\section*{Counting acids from the noise they leave}

\subsection*{The record}

A stochastic calculation follows an ester-protected ArF resist through its bake. The film is divided into equal cells. Each deprotection event is credited to the cell in which its acid was generated, wherever the event takes place. When every acid has been lost, the calculation reports the total number of events $X$ for each cell. The following summary was made for this exercise, with the mean and the standard deviation rounded to whole numbers.

\begin{center}
\begin{tabular}{lc}
Number of cells, $n$ & 4000 \\
Sample mean of $X$, $M$ & 1004 \\
Sample standard deviation of $X$, $s$ & 321
\end{tabular}
\end{center}

The sample variance $s^2$ is defined with divisor $n-1$. Your task is to find two hidden quantities: the mean number of acids per cell, $A$, and the mean number of deprotections per acid, $c$. You will also find how uncertain each one is.

The model rests on three premises.
\begin{enumerate}
\item The number of acids generated in a cell is Poisson distributed with mean $A$.
\item Each acid, independently of the others, deprotects esters at a constant rate $k$ and is lost at a constant rate $k_l$. A constant $k$ means that the supply of protected esters is treated as undepleted.
\item The cells are statistically independent and share the same $A$, $k$ and $k_l$.
\end{enumerate}

\paragraph{Predict.} The mean gives the product $Ac$. Which feature of the record could separate a cell with many short chains from a cell with few long ones? Write down your guess before reading on.

\subsection*{Step 1: one acid}

Let $N$ be the number of deprotections by one acid, counted from zero. While the acid survives, two events compete: a deprotection at rate $k$ and loss at rate $k_l$. The next event is a deprotection with probability $k/(k+k_l)$. Because the rates are constant, the competition starts afresh after each deprotection. A chain of exactly $j$ events needs $j$ deprotections followed by one loss, so
\begin{equation}
P(N=j)=\left(\frac{k}{k+k_l}\right)^{j}\frac{k_l}{k+k_l},
\qquad j=0,1,2,\ldots
\label{eq:geo}
\end{equation}
This is a geometric distribution. With $c=k/k_l$, summing $z^jP(N=j)$ gives the generating function
\begin{equation}
G(z)=\frac{1}{1+c(1-z)} .
\label{eq:G}
\end{equation}

\paragraph{Predict.} If $k$ and $k_l$ are both doubled, what happens to the record?

\paragraph{Answer.} Nothing changes in its distribution, because equation~(\ref{eq:G}) contains the rates through their ratio $c$ alone. The final counts can therefore determine $c$, but not $k$ and $k_l$ separately.

The $r$th derivative of $G$ at $z=1$ is the factorial moment $E[N(N-1)\cdots(N-r+1)]=r!\,c^r$. Writing the powers of $N$ in terms of these products gives
\begin{align}
E[N]&=c, & E[N^2]&=c+2c^2, \nonumber\\
E[N^3]&=c+6c^2+6c^3, & E[N^4]&=c+14c^2+36c^3+24c^4 .
\label{eq:moments}
\end{align}
The first two moments will give the estimates. The third and fourth will give their errors.

\subsection*{Step 2: all the acids in a cell}

The total $X$ is a sum of independent copies of $N$, and the number of terms is Poisson distributed. For a fixed number $a$ of acids, $E[e^{\theta X}]$ is the $a$th power of $E[e^{\theta N}]$. Averaging over the Poisson distribution of $a$ gives
\begin{equation}
\ln E[e^{\theta X}]=A\left(E[e^{\theta N}]-1\right),
\label{eq:cgf}
\end{equation}
for values of $\theta$ near zero, where the expectation exists. The cumulants $\kappa_r$ of $X$ are the derivatives of the left side at $\theta=0$. Hence
\begin{equation}
\kappa_r=A\,E[N^r].
\label{eq:kappa}
\end{equation}
The mean and variance are
\begin{equation}
\kappa_1=Ac,\qquad \kappa_2=Ac(1+2c).
\label{eq:meanvar}
\end{equation}

\paragraph{Predict.} How much of the variance comes from the random number of acids, and how much from the random length of each chain?

\paragraph{Answer.} If every acid produced exactly $c$ events, with $c$ an integer, the variance would be $Ac^2$. This is the contribution of the acid number for general $c$ as well. The variance of one chain is $E[N^2]-E[N]^2=c+c^2$, so the chains contribute $A(c+c^2)$. The chain contribution is the larger one for every $c>0$.

Dividing the variance by the square of the mean gives
\begin{equation}
\frac{\kappa_2}{\kappa_1^2}=\frac{1}{A}\left(2+\frac{1}{c}\right).
\label{eq:rel}
\end{equation}
At fixed $A$, longer chains lower the relative variance towards $2/A$, and no finite $c$ reaches that value.

\subsection*{Step 3: invert the record}

The ratio of variance to mean answers the first prediction. From equation~(\ref{eq:meanvar}) it equals $1+2c$, in which $A$ has cancelled. Replacing $\kappa_1$ by $M$ and $\kappa_2$ by $s^2$ gives the estimates
\begin{equation}
\hat c=\frac{1}{2}\left(\frac{s^2}{M}-1\right),
\qquad
\hat A=\frac{M}{\hat c}=M^2\,\frac{2}{s^2-M}.
\label{eq:invert}
\end{equation}
Both are positive when $s^2>M>0$, and each such pair $(M,s^2)$ gives one pair $(\hat A,\hat c)$.

\paragraph{Your turn.} Calculate $s^2/M$, then $\hat c$, then $\hat A$.

\paragraph{Answer.} The ratio is $s^2/M=$ 102.6. The estimated chain length is $\hat c=$ 50.8 events per acid, and the estimated acid number is $\hat A=$ 19.8 per cell.

\paragraph{Predict.} Suppose a colleague assumes that every acid makes the same number of deprotections, so that the relative variance is $1/A$. Will the colleague find too many acids or too few?

\paragraph{Answer.} The colleague finds $M^2/s^2=$ 9.78 acids per cell. By equation~(\ref{eq:rel}), this is too few by a factor of 2.02. The random chain length has been mistaken for a scarcity of acids.

The record also gives the limiting relative variance directly. Equation~(\ref{eq:invert}) rearranges to
\begin{equation}
\frac{2}{\hat A}=\frac{s^2}{M^2}-\frac{1}{M}.
\label{eq:floor}
\end{equation}
The observed relative variance is 0.1022, and the limit for endless chains at the same acid number is 0.1012. Lengthening the chains further could remove the difference, 0.0010, and no more.

\subsection*{Step 4: errors in the two data}

Another set of $n$ cells would give a different mean and a different variance. Let $d_i=X_i-\kappa_1$ be the deviation of cell $i$ from the true mean, and let an overbar denote an average over the cells. Then
\begin{equation}
M-\kappa_1=\overline{d},
\qquad
s^2=\frac{n}{n-1}\left(\overline{d^2}-\overline{d}^{\,2}\right).
\label{eq:sample}
\end{equation}
The term $\overline{d}^{\,2}$ is of second order in the sampling error. To leading order in $1/n$, the fluctuations of $s^2$ are those of $\overline{d^2}$. With $E[d^3]=\kappa_3$ and $E[d^4]=\kappa_4+3\kappa_2^2$, the independence of the cells gives
\begin{align}
n\,\mathrm{Var}(M)&=\kappa_2, \nonumber\\
n\,\mathrm{Cov}(M,s^2)&=\kappa_3, \nonumber\\
n\,\mathrm{Var}(s^2)&=\kappa_4+2\kappa_2^2 .
\label{eq:datacov}
\end{align}

\paragraph{Predict.} May the errors in $M$ and $s^2$ be treated as independent?

\paragraph{Answer.} No. Equations~(\ref{eq:moments}) and~(\ref{eq:kappa}) make $\kappa_3$ positive. A sample with a high mean therefore tends to have a high variance too, and the covariance must be carried through.

\subsection*{Step 5: errors in the two parameters}

Differentiate equation~(\ref{eq:invert}), then express the coefficients through $A$ and $c$. To first order,
\begin{align}
\delta c&=\frac{-(1+2c)\,\delta M+\delta(s^2)}{2cA}, \nonumber\\
\delta A&=\frac{(1+4c)\,\delta M-\delta(s^2)}{2c^2}.
\label{eq:linear}
\end{align}
The variance enters the two lines with opposite signs. An upward error in $s^2$ is read as longer chains and fewer acids.

Square these expressions, multiply them together, and average with equation~(\ref{eq:datacov}). For $\hat c$ the numerator is
\begin{equation}
(1+2c)^2\kappa_2-2(1+2c)\kappa_3+\kappa_4+2\kappa_2^2
=4c^2A(1+c)(1+2c)+2c^2A^2(1+2c)^2 .
\label{eq:numerator}
\end{equation}
Division by $4c^2A^2$ gives the first line below. The same procedure gives the other two:
\begin{align}
n\,\mathrm{Var}(\hat c)&=\frac{(1+c)(1+2c)}{A}+\frac{(1+2c)^2}{2}, \nonumber\\
n\,\mathrm{Var}(\hat A)&=\frac{A(1+2c+2c^2)}{c^2}+\frac{A^2(1+2c)^2}{2c^2}, \nonumber\\
n\,\mathrm{Cov}(\hat A,\hat c)&=-\frac{(1+c)^2}{c}-\frac{A(1+2c)^2}{2c}.
\label{eq:errors}
\end{align}
These expressions hold to leading order in $1/n$. To obtain numbers, insert the estimates for $A$ and $c$.

\paragraph{Answer for the record.} With one standard error,
\[
\hat c=50.8\pm 1.2,
\qquad
\hat A=19.8\pm 0.5.
\]

\paragraph{Predict.} The relative standard error of the mean $M$ is 0.51\%. Is the acid number known equally well?

\paragraph{Answer.} No. Its relative standard error is 2.3\%, and that of the chain length is 2.3\%. The correlation coefficient of $\hat A$ and $\hat c$ is -0.98. Their errors largely cancel in the product $\hat A\hat c=M$, so the record fixes the product more tightly than either factor.

More acids per cell cannot remove this uncertainty. Dividing the second line of equation~(\ref{eq:errors}) by $A^2$ gives
\begin{equation}
n\,\frac{\mathrm{Var}(\hat A)}{A^2}
=\frac{(1+2c)^2}{2c^2}+\frac{1+2c+2c^2}{Ac^2}>2 .
\label{eq:bound}
\end{equation}
The inequality follows because the first term equals $2+2/c+1/(2c^2)$. At this order, the relative standard error of $\hat A$ exceeds $\sqrt{2/n}$ for every dose and every chain length. Reducing it below a chosen value requires enough cells. For a relative standard error of 1\% in $\hat A$, with the same parameters, the number of cells must grow by a factor of 5.4.

The relative standard error of the mean $M$ keeps falling as acids are added, whereas that of $\hat A$ levels off just above $\sqrt{2/n}$. Both are plotted to leading order in $1/n$ against the acid number $A$, with the chain length held at $c=$ 50.8 and the number of cells at $n=$ 4000.

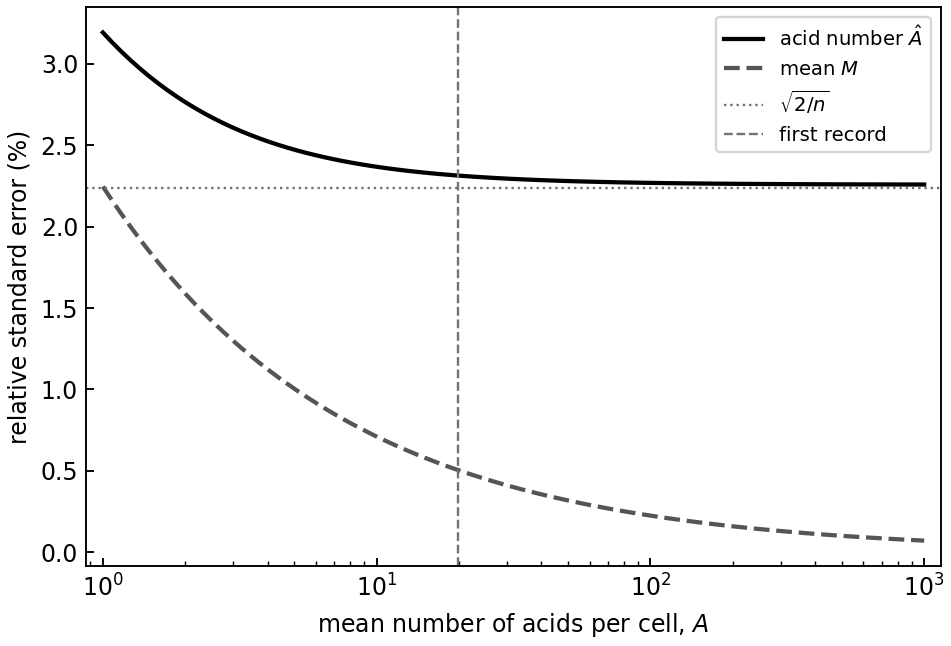

\subsection*{Step 6: does the rounding matter?}

The reported $M$ and $s$ may each be off by up to $1/2$ through rounding. Since $\delta(s^2)/s=2\,\delta s$ to first order, equation~(\ref{eq:linear}) bounds the resulting shifts by
\begin{equation}
|\delta c|\le\frac{1}{2}\left(\frac{1+2c}{2cA}+\frac{s}{Ac}\right),
\qquad
|\delta A|\le\frac{1}{2}\left(\frac{1+4c}{2c^2}+\frac{s}{c^2}\right).
\label{eq:round}
\end{equation}
The bounds are 0.19 for $\hat c$ and 0.082 for $\hat A$. Each is less than a quarter of the corresponding standard error, so sampling dominates the error budget of this record.

\subsection*{Step 7: diagnose a second record}

A second run, also made for the exercise, uses the same number of cells and a changed process condition. It reports a mean of 1996 and a standard deviation of 449, rounded as before. The mean has nearly doubled.

\paragraph{Predict.} Did the change create more acids, or did it lengthen the chains? Decide from the ratio $s^2/M$ before calculating anything else.

\paragraph{Answer.} The ratio is now 101.0. Doubling the chain length of the first record would have raised it to about 204. Equation~(\ref{eq:invert}) gives
\[
\hat c_2=50.0\pm 1.1,
\qquad
\hat A_2=39.9\pm 0.9.
\]
The two runs are independent, so the variances of their estimates add. The chain lengths differ by 0.81, while the standard error of that difference is 1.6. The data show no resolved change in chain length. The acid number has risen by a factor of 2.02, which accounts for the higher mean.

\subsection*{Step 8: what the inference has assumed}

Two data have fixed two parameters, which leaves nothing over to test the geometric law itself. To see this, consider a rival model in which every acid makes exactly $m$ deprotections, with $m$ an integer, and the acid number is Poisson with mean $B$. By equation~(\ref{eq:kappa}), its cumulants are $Bm^r$. It has the same mean and variance as the geometric model if
\begin{equation}
m=1+2c,\qquad B=\frac{Ac}{1+2c}.
\label{eq:rival}
\end{equation}
For the first record, the integer nearest to $s^2/M$ lies within one standard error of that ratio. The mean and variance therefore cannot reject the rival.

\paragraph{Predict.} Which further statistic of the same counts would separate the models?

\paragraph{Answer.} The third cumulant. Define the skewness as $\kappa_3/\kappa_2^{3/2}$. When the two models share their mean and variance, the ratio of their skewnesses is
\begin{equation}
\frac{\text{geometric}}{\text{fixed}}
=\frac{1+6c+6c^2}{(1+2c)^2}
=\frac{3}{2}-\frac{1}{2(1+2c)^2}.
\label{eq:skew}
\end{equation}
With the estimates from the first record, the geometric model predicts a skewness of 0.480. Fixed chains with the same mean and variance would give $s/M=$ 0.320. Reporting the skewness along with its sampling error would turn the premise about the chains into a testable statement.

\subsection*{Check your result}

The first record was composed around the assumed values $A=$ 20 and $c=$ 50. Both estimates lie within one standard error of them. The inversion has recovered the acid number and the chain length from two summary numbers, given Poisson acids and constant rates of deprotection and loss.